# Kramers dispersion formula: a wrong attempt and its repair

**Problem.** An electron (charge $-e$, mass $m$) has $H=p^2/2m+V(r)$. A weak field $\mathcal E(t)=\mathcal E_0\cos\omega t$ along $x$ induces the dipole $\alpha\mathcal E$ (SI units, dipole approximation, no damping, off resonance). Find $\alpha$ and the hook separation for a model of sodium vapour.

Spin is omitted, so the D lines merge into one line from the s ground state to a p level. Assume the wavelength $\lambda_0=2\pi c/\omega_0=$ 590 nm and the radial integral $\rho=\int R_pR_s\,r^3dr=$ 4 Bohr radii. Write $\omega_{kn}=(E_k-E_n)/\hbar$; sums over $k$ include the continuum.

## Wrong attempt

Give each transition a virtual oscillator of amplitude $\mathbf r_{kn}$:

$$\tilde f_{nk}=\frac{2m\omega_{kn}}{\hbar}|\mathbf r_{kn}|^2\quad\text{(wrong)}.\tag{1}$$

Add their responses:

$$\tilde\alpha_n=\frac{e^2}{m}\sum_k\frac{\tilde f_{nk}}{\omega_{kn}^2-\omega^2}.\tag{2}$$

The three p states give $\sum|\mathbf r_{kn}|^2=\rho^2$, hence the wrong line strength $\tilde f=2m\omega_0\rho^2/\hbar=$ 2.47.

## Symptom

The commutator $[x,[H,x]]=\hbar^2/m$ gives the Thomas–Reiche–Kuhn sum rule

$$\sum_k\frac{2m\omega_{kn}}{\hbar}|x_{kn}|^2=1,$$

and likewise for $y$ and $z$. Thus $\sum_k\tilde f_{nk}=3$. Far above the contributing frequencies, (2) becomes $-3e^2/m\omega^2$, whereas Newton's equation for one free electron gives $-e^2/m\omega^2$. Ground-state strengths are non-negative and must total 1, yet $\tilde f$ alone exceeds 1.

## Faulty line

Line (1) uses the whole vector. The field couples to $x$, and the dipole is taken along $x$, so $|x_{kn}|^2$ belongs there. For an isotropic initial state, summed over final sublevels,

$$\sum|x_{kn}|^2=\tfrac13\sum|\mathbf r_{kn}|^2.$$

## Mended derivation

Expand the classical motion as $x=\sum_s x_s(J)e^{is\theta}$, with action $J$ and $\dot\theta=\Omega(J)$. For several degrees of freedom, $s\Omega$ and $s\,\partial_J$ are scalar products, and $s>0$ selects one of each pair $\pm s$.

To first order in the perturbation $ex\mathcal E$, the dipole is $-e^2\int_0^\infty C(\tau)\mathcal E(t-\tau)\,d\tau$, where $C$ is the angle-averaged Poisson bracket

$$C(\tau)=\langle\{x(\tau),x(0)\}\rangle=-2\sum_{s>0}s\,\partial_J\left(|x_s|^2\sin s\Omega\tau\right).$$

Switching the field on adiabatically gives

$$\alpha_{\rm cl}=2e^2\sum_{s>0}s\,\partial_JG,\qquad G=\frac{s\Omega\,|x_s|^2}{(s\Omega)^2-\omega^2}.$$

The correspondence postulate replaces $s\Omega$ and $x_s$ by transition frequencies and amplitudes, and $s\,\partial_JG$ by $(G_{n+s,n}-G_{n,n-s})/\hbar$. Since $\omega_{n,n-s}=-\omega_{n-s,n}$, both terms join one sum:

$$\boxed{\alpha_n=\frac{e^2}{m}\sum_k\frac{f_{nk}}{\omega_{kn}^2-\omega^2},\qquad f_{nk}=\frac{2m\omega_{kn}}{\hbar}|x_{kn}|^2.}$$

Lower levels contribute negative strengths, and $\sum_kf_{nk}=1$. The model line has $f=2m\omega_0\rho^2/3\hbar$.

## Size of the error

For ground-state atoms of density $N$, the index obeys $\mu^2=1+N\alpha/\varepsilon_0$. Keeping the resonant line, with $|\mu-1|\ll1$ and $|\lambda-\lambda_0|\ll\lambda_0$,

$$\mu-1=\frac{r_eNf\lambda_0^3}{4\pi(\lambda-\lambda_0)},\qquad r_e=\frac{e^2}{4\pi\varepsilon_0mc^2}.$$

An interferometer has a vapour column of length $L$ in one arm and a non-dispersive extra path $D$ in the other. A tilt adds the path $b\xi$ at height $\xi$ on the spectrograph slit, so the fringe of order $K$ follows $D-b\xi-(\mu-1)L=K\lambda$. The hooks, the extrema of $\xi(\lambda)$, satisfy $L\,d\mu/d\lambda=-K$. Their separation is

$$\Delta=\sqrt{\frac{r_eNfL\lambda_0^3}{\pi K}}.$$

For $N=$ 10²¹ m$^{-3}$, $L=$ 10 cm and $K=$ 1000, the model gives:

| Quantity | Wrong | Mended |
|---|---|---|
| Line strength | 2.47 | 0.824 |
| $\mu-1$ at $\lambda-\lambda_0=$ 2 nm | 5.69 × 10⁻⁵ | 1.90 × 10⁻⁵ |
| $\Delta$ (nm) | 6.75 | 3.90 |

The slip triples $\mu-1$ and widens the hook separation by the factor $\sqrt3$, or 73%. Conversely, analysing the correct separation with $\tilde f$ returns 3.33 × 10²⁰ m$^{-3}$, one third of the true density.

The fringe height, expressed as the path $b(\xi-\xi_0)=-K(\lambda-\lambda_0)-(\mu-1)L$ with $b\xi_0=D-K\lambda_0$, is plotted on the long-wavelength side of the line for $N=$ 10²¹ m$^{-3}$, $L=$ 10 cm and $K=$ 1000. The hook is the maximum at $\lambda-\lambda_0=\Delta/2$, which the wrong strength moves from 1.95 nm out to 3.37 nm. Both curves are odd in $\lambda-\lambda_0$, so the other hook is a minimum at the same distance on the short-wavelength side.

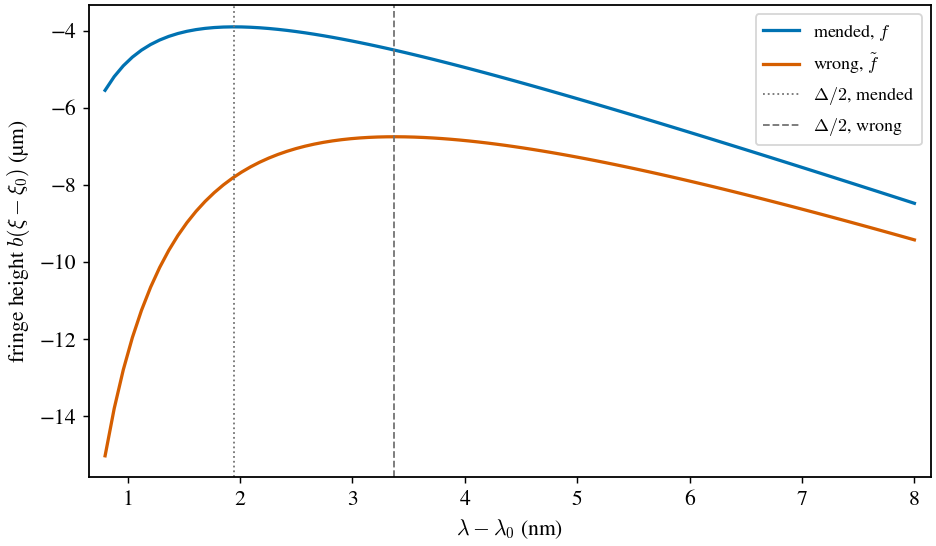

